\section*{Peeling an elastic foil: energy balance with stretching}

A copper foil is bonded to polyimide and peeled by a force $F$ per unit width. The energy released per unit area of interface is
\begin{equation}
G = F(1-\cos\theta)+\frac{F^{2}}{2Eh}.
\label{eq:main}
\end{equation}
The first term comes from the motion of the load as the foil turns through the peel angle. The second comes from stretching the foil. Two derivations follow, one from the energy of the whole arm and one from the forces and moments at the peel front.

\subsection*{Conventions and shared premises}

The interface lies along the $x$ axis. Bonded foil lies to the left of the peel front and the detached arm leaves to the right. The pull has the fixed direction $(\cos\theta,\sin\theta)$ with $0\le\theta\le\pi$, so $\theta=\pi/2$ is a perpendicular peel and $\theta=\pi$ folds the arm back over the bonded foil. The front advances to the left.

The thickness $h$, the width and all lengths along the foil are measured in the undeformed state, and $F$, $G$ and all energies refer to the undeformed width. The bonded foil is free of stress and strain. The polyimide is treated as rigid. Weight and inertia are omitted. The foil is elastic throughout, so bending leaves no plastic dissipation.

Stress across the width is neglected, and the axial strain is taken to follow from the axial stress alone. An axial tension $N$ per unit width produces the strain $\varepsilon=N/(Eh)$, where $E$ is Young's modulus along the foil. The energy stored per unit length and width is
\begin{equation}
\int_0^{\varepsilon}Eh\,\varepsilon'\,d\varepsilon'=\frac{Eh\,\varepsilon^{2}}{2}=\frac{N^{2}}{2Eh}.
\label{eq:stretch}
\end{equation}

Let $\Pi$ be the elastic energy plus the potential energy of the load, per unit width. When the front advances by $da$, the energy release rate is $G=-d\Pi/da$. Quasi-static peeling proceeds when $G$ equals the interface toughness $\Gamma$, the energy needed to separate a unit area.

\subsection*{Derivation 1: energy balance of the whole arm}

Let peeling be steady. The bent zone next to the front then moves with the front and keeps its shape, so its stored energy is constant. Beyond it the arm is straight, parallel to the pull, and carries the tension $F$. Its strain is
\begin{equation}
\varepsilon_\infty=\frac{F}{Eh}.
\end{equation}

An advance $da$ has two effects on the loaded end. The front, and the bent zone with it, shifts by $-da$ along $x$. The straight part also gains a piece of undeformed length $da$, which has the stretched length $(1+\varepsilon_\infty)\,da$. The loaded end therefore moves by
\begin{equation}
d\mathbf r=\bigl[(1+\varepsilon_\infty)\cos\theta-1,\;(1+\varepsilon_\infty)\sin\theta\bigr]\,da.
\end{equation}
The work of the load is the scalar product of $d\mathbf r$ with $F(\cos\theta,\sin\theta)$:
\begin{equation}
dW=F\,(1+\varepsilon_\infty-\cos\theta)\,da.
\end{equation}
By Eq.~\eqref{eq:stretch}, the added straight piece stores
\begin{equation}
dU=\frac{F^{2}}{2Eh}\,da.
\end{equation}
The difference is released at the front:
\begin{equation}
G=\frac{dW-dU}{da}=F(1-\cos\theta)+\frac{F^{2}}{Eh}-\frac{F^{2}}{2Eh}.
\end{equation}
This is Eq.~\eqref{eq:main}. The stretching term is positive because the load does work $F^2/(Eh)$ per unit area through the stretch, and half of that work is stored in the arm.

\subsection*{Derivation 2: forces and moments at the front}

This route finds the load carried by the foil at the front, then the energy released by a short segment that detaches there.

\paragraph{Equilibrium of the arm.} Let $s$ be the undeformed length measured from the front and $\phi(s)$ the angle between the foil and the interface. The foil is clamped flat at the front, so $\phi(0)=0$. Far away $\phi\to\theta$ and $\phi'\to0$. The arm is a rod without shear strain, and its bending moment per unit width is
\begin{equation}
M=B\phi',\qquad B=\frac{Eh^{3}}{12}.
\end{equation}
Force balance makes the internal force the same at every section, namely $F(\cos\theta,\sin\theta)$. Its component along the foil is $N=F\cos(\theta-\phi)$ and its transverse component is $F\sin(\theta-\phi)$. An element of undeformed length $ds$ has the length $(1+\varepsilon)\,ds$, so moment balance gives
\begin{equation}
B\phi''=-F\left[1+\frac{F}{Eh}\cos(\theta-\phi)\right]\sin(\theta-\phi).
\label{eq:moment}
\end{equation}
Since $\phi''=d(\phi'^2/2)/d\phi$, integration from the front to the straight part yields the bending energy per unit length at the front, where $\phi'(0)=\kappa_0$:
\begin{align}
\frac{B\kappa_0^{2}}{2}
&=\int_0^{\theta}F\left[1+\frac{F}{Eh}\cos(\theta-\phi)\right]\sin(\theta-\phi)\,d\phi \nonumber\\
&=F(1-\cos\theta)+\frac{F^{2}\sin^{2}\theta}{2Eh}.
\label{eq:bend}
\end{align}
The tension and strain just outside the front are
\begin{equation}
N_0=F\cos\theta,\qquad \varepsilon_0=\frac{F\cos\theta}{Eh}.
\end{equation}

\paragraph{Release of a short segment.} Let a bonded segment of length $da$ detach. It was flat and unstretched. To leading order it now has the strain $\varepsilon_0$ and the curvature $\kappa_0$, and it stores
\begin{equation}
dU_{\rm seg}=\left(\frac{Eh\,\varepsilon_0^{2}}{2}+\frac{B\kappa_0^{2}}{2}\right)da.
\end{equation}
The end of the segment, where the older arm begins, moves by $\varepsilon_0\,da$ along $x$ and rotates by $\kappa_0\,da$. Its transverse displacement is $\kappa_0\,da^2/2$, which is of second order and drops out. The older arm pulls on this end with the force $N_0$ and the moment $M_0=B\kappa_0$. The potential energy of the older arm and its load therefore changes by
\begin{equation}
dV=-(N_0\varepsilon_0+M_0\kappa_0)\,da=-(Eh\,\varepsilon_0^{2}+B\kappa_0^{2})\,da.
\end{equation}
The total release is
\begin{equation}
G=-\frac{dU_{\rm seg}+dV}{da}=\frac{B\kappa_0^{2}}{2}+\frac{Eh\,\varepsilon_0^{2}}{2}.
\end{equation}
Inserting Eq.~\eqref{eq:bend} and $\varepsilon_0$ gives
\begin{equation}
G=F(1-\cos\theta)+\frac{F^{2}}{2Eh}\left(\sin^{2}\theta+\cos^{2}\theta\right),
\end{equation}
which is Eq.~\eqref{eq:main}. The bending stiffness $B$ has cancelled.

\subsection*{What each route assumes}

Both routes use the shared premises, the linear law for stretching and an arm long enough to become straight and parallel to the pull.

\begin{itemize}
\item \textbf{Derivation 1} also assumes steady peeling, so that the energy of the bent zone stays constant. It uses no law for the bending moment and no shape for the bent zone.
\item \textbf{Derivation 2} also assumes a rod without shear strain, a moment proportional to $\phi'$, and a rigid clamp at the front. It needs the equilibrium shape at one position of the front, and no steady advance.
\end{itemize}

The length over which the arm straightens follows from Eq.~\eqref{eq:moment}. For a small remaining angle $u=\theta-\phi$ it becomes $Bu''=F[1+F/(Eh)]u$, so $u$ decays as $e^{-s/\lambda}$ with
\begin{equation}
\lambda=\sqrt{\frac{B}{F\,[1+F/(Eh)]}}.
\end{equation}
The arm must be much longer than $\lambda$.

\subsection*{Worked example: copper foil at a right angle}

Treat the foil as a single crystal with its cube axes along the length, width and thickness. With axial stress alone, the cubic elastic constants give
\begin{equation}
E=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}+C_{12}}.
\end{equation}
The room-temperature values listed by D. N. Blaschke are $C_{11}=$ 168.3 GPa and $C_{12}=$ 121.2 GPa, so $E=$ 66.8 GPa.

Take a foil thickness of 20 $\mu$m and a peel force of 0.5 N/m at $\theta=\pi/2$. The two terms of Eq.~\eqref{eq:main} are:

\begin{center}
\begin{tabular}{ll}
Turning term, $F$ & 0.500 J/m$^2$\\
Stretching term, $F^2/(2Eh)$ & 9.35 × 10⁻⁸ J/m$^2$
\end{tabular}
\end{center}

The straightening length is $\lambda=$ 9.44 mm, which sets the scale for the arm length.

\paragraph{Check that the foil stays elastic.} The bending strain at the foil surface is $h\phi'/2$. It is largest at the front, because $\phi''<0$ along the arm. At a right angle, Eq.~\eqref{eq:bend} gives
\begin{equation}
e_b^{2}=\left(\frac{h\kappa_0}{2}\right)^{2}=\frac{6F}{Eh}+3\left(\frac{F}{Eh}\right)^{2}.
\label{eq:surface}
\end{equation}
Here $e_b=$ 0.00150. The tensile strain in the arm nowhere exceeds $F/(Eh)=$ 3.74 × 10⁻⁷. The sum of the two lies below an assumed elastic limit strain of $e_y=$ 0.002, so the model foil meets the elastic premise.

Equation~\eqref{eq:surface} also bounds the stretching term. It implies $F/(Eh)<e_b^2/6$, so at a right angle the ratio of the stretching term to the turning term obeys
\begin{equation}
\frac{F}{2Eh}<\frac{e_b^{2}}{12}<\frac{e_y^{2}}{12}.
\end{equation}
With the assumed limit the bound is 3.33 × 10⁻⁷. For this elastic foil, $G=F$ holds at a right angle to within that fraction.

\paragraph{The same interface pulled at zero angle.} Setting $G=\Gamma$ in Eq.~\eqref{eq:main} and taking the positive root gives the peel force at any angle:
\begin{equation}
F=Eh\left[\sqrt{(1-\cos\theta)^{2}+\frac{2\Gamma}{Eh}}-(1-\cos\theta)\right].
\end{equation}
At $\theta=0$ this becomes $F=\sqrt{2Eh\Gamma}$. Assume that $\Gamma$ does not depend on angle and equals the value of $G$ found at a right angle. The force is then 1160 N/m, and the foil strain is 8.65 × 10⁻⁴, again below the assumed elastic limit. The turning term vanishes here, and stretching supplies the whole energy release. Without the stretching term, the balance would have no solution at zero angle for a positive $\Gamma$.

The peel force $F$ is plotted against the peel angle $\theta$ with and without the stretching term, for $E=$ 66.8 GPa, $h=$ 20 $\mu$m and $\Gamma=$ 0.500 J/m$^2$. The curves merge at large angles, but toward zero angle the full result levels off at $\sqrt{2Eh\Gamma}$ while the other keeps rising. The vertical line at $\theta=$ 1.42$^\circ$ marks where the turning and stretching terms of the full result are equal, and stretching supplies the larger part of $G$ only below this angle.

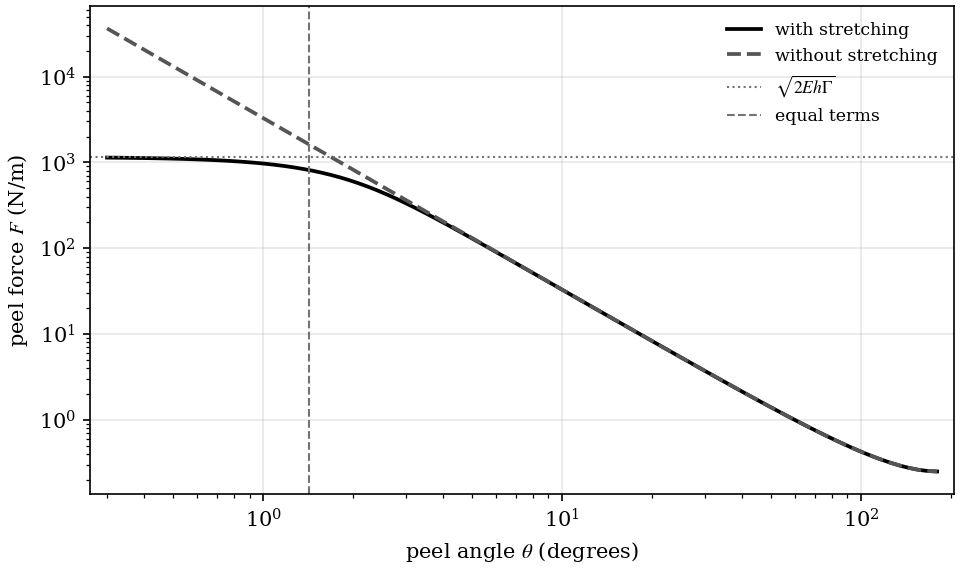

